## Appendix: The symmetric top as a trigonometric Pöschl–Teller well

### Problem

A free rigid symmetric top, a model for a molecule such as CH₃F, has assumed moments of inertia $I_\parallel$ = 5 × 10⁻⁴⁷ kg m² about its symmetry axis and $I_\perp$ = 3 × 10⁻⁴⁶ kg m² about the perpendicular axes. Its angular momentum projections are $K\hbar$ on the symmetry axis and $M\hbar$ on the space-fixed $Z$ axis, with $K$ = 1 and $M$ = 2.

(a) Reduce the polar equation to a Pöschl–Teller well and solve it. (b) Find the model's three lowest energies for these projections. (c) Find the most probable tilt of the axis in the lowest of these states.

### Solution

**(a) Reduction.** Let $\theta$ be the tilt from $Z$, and $\phi$ and $\chi$ the Euler angles about $Z$ and the symmetry axis. With $hB=\hbar^2/2I_\perp$ and $hA=\hbar^2/2I_\parallel$, the Schrödinger equation is

$$-hB\left[\frac{\partial_\theta(\sin\theta\,\partial_\theta)}{\sin\theta}+\frac{\partial_\phi^2+\partial_\chi^2-2\cos\theta\,\partial_\phi\partial_\chi}{\sin^2\theta}\right]\Psi-h(A-B)\,\partial_\chi^2\Psi=E\Psi .$$

Substituting $\Psi=e^{i(M\phi+K\chi)}u(\theta)/(2\pi\sqrt{\sin\theta})$ makes $|u|^2d\theta$ the tilt probability and gives

$$-hB\,u''+hB\,\frac{M^2+K^2-2MK\cos\theta-\frac14}{\sin^2\theta}\,u=\varepsilon u,$$

where $\varepsilon=E-h(A-B)K^2+hB/4$. In half angles this becomes

$$-\frac{\hbar^2}{2I_\perp}u''+Vu=\varepsilon u,\qquad V=\frac{\hbar^2a^2}{2I_\perp}\left[\frac{k(k-1)}{\sin^2a\theta}+\frac{l(l-1)}{\cos^2a\theta}\right],$$

on $0<\theta<\pi/2a$, with

$$a=\tfrac12,\qquad k=|M-K|+\tfrac12,\qquad l=|M+K|+\tfrac12 .$$

This is the Pöschl–Teller well, with $I_\perp$ as the mass. We take $k,l>1$, which means $|M|\ne|K|$, and require $\int|u'|^2d\theta$ to be finite.

**Quantisation.** Since $V>0$, write $\varepsilon=\hbar^2a^2\nu^2/2I_\perp$ with $\nu>0$. Setting $u=\sin^k(a\theta)\cos^l(a\theta)f(z)$ with $z=\sin^2a\theta$ yields the hypergeometric equation

$$z(1-z)f''+\left[k+\tfrac12-(k+l+1)z\right]f'-\alpha\beta f=0,$$

where $\alpha=(k+l-\nu)/2$ and $\beta=(k+l+\nu)/2$. Near $\theta=0$ the solutions behave as $u\sim\theta^k$ or $\theta^{1-k}$. The second makes the integral diverge, so $f={}_2F_1(\alpha,\beta;k+\frac12;z)$. As $z\to1$,

$$(1-z)^{l-1/2}f\to\frac{\Gamma(k+\frac12)\,\Gamma(l-\frac12)}{\Gamma(\alpha)\,\Gamma(\beta)} .$$

A nonzero limit gives $u\sim\cos^{1-l}a\theta$, which is likewise excluded. Because $\beta>0$, the limit vanishes when $\alpha=-n$, with $n=0,1,2,\dots$ The series then terminates in a Jacobi polynomial:

$$\varepsilon_n=\frac{\hbar^2a^2}{2I_\perp}(k+l+2n)^2,$$

$$u_n\propto\sin^k(a\theta)\cos^l(a\theta)\,P_n^{(k-1/2,\;l-1/2)}(\cos2a\theta).$$

Define $J=n+\max(|M|,|K|)$. Then $k+l+2n=2J+1$, so $\varepsilon_n=hB(J+\frac12)^2$ and

$$E=hB\,J(J+1)+h(A-B)K^2 .$$

**(b) Energies.** With $\hbar$ = 1.055 × 10⁻³⁴ J s, the rotational constants are

$B=\hbar/4\pi I_\perp$ = 27.97 GHz and $A=\hbar/4\pi I_\parallel$ = 167.8 GHz.

The given projections fix $k=3/2$, $l=7/2$ and $J=n+2$. The offset is $(E-\varepsilon_n)/h=(A-B)K^2-B/4$ = 132.9 GHz.

| $n$ | $J$ | $\varepsilon_n/h$ (GHz) | $E/h$ (GHz) | $E$ (meV) |
|---|---|---|---|---|
| 0 | 2 | 174.8 | 307.7 | 1.27 |
| 1 | 3 | 342.7 | 475.5 | 1.97 |
| 2 | 4 | 566.5 | 699.3 | 2.89 |

The two lowest levels are separated by $6hB$, a frequency of 167.8 GHz.

**(c) Tilt.** For $n=0$ the probability per unit $\theta$ is

$$|u_0|^2\propto\sin^{2k}(\theta/2)\cos^{2l}(\theta/2).$$

It vanishes at both ends, and its logarithmic derivative $k\cot(\theta/2)-l\tan(\theta/2)$ is zero at $\tan^2(\theta/2)=k/l$. The most probable tilt therefore satisfies

$$\cos\theta_*=\frac{l-k}{l+k}=\frac25,$$

so $\theta_*$ = 66.4°, independent of both moments of inertia.

Compared with the minimum of the well at 56.8°, the most probable tilt $\theta_*$ lies at a larger angle, on the side where the potential rises more gently. The figure shows this well, $V(\theta)/h$, for $K$ = 1, $M$ = 2 and $B$ = 27.97 GHz, with $\theta_*$ and the three lowest levels $\varepsilon_n/h$ marked. The well is asymmetric because $l>k$, and the spacing of its levels grows from $6hB$ to $8hB$.

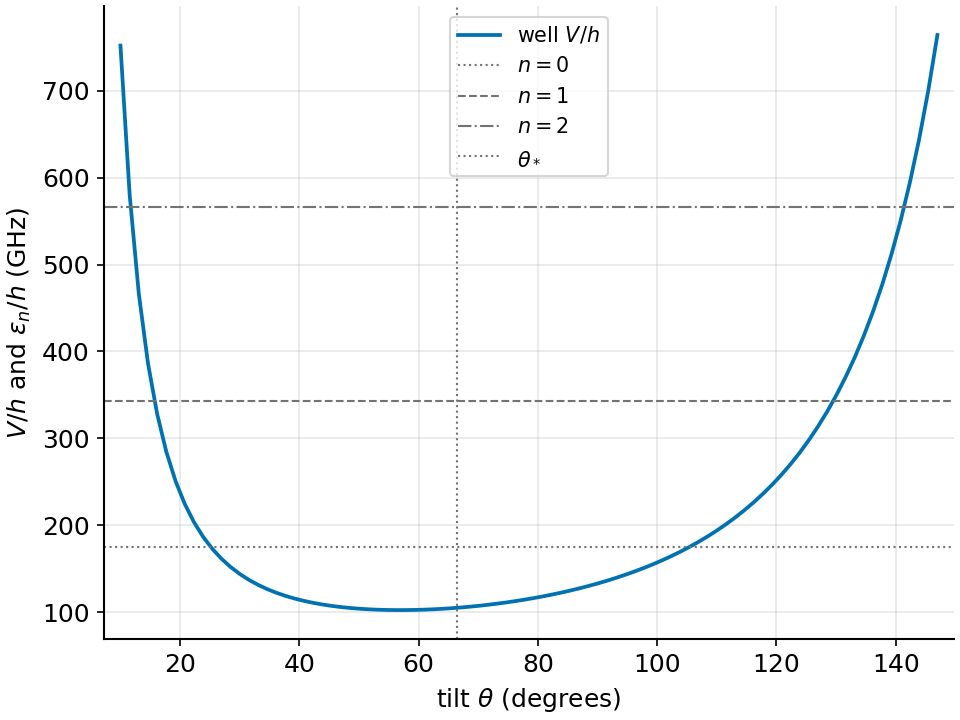

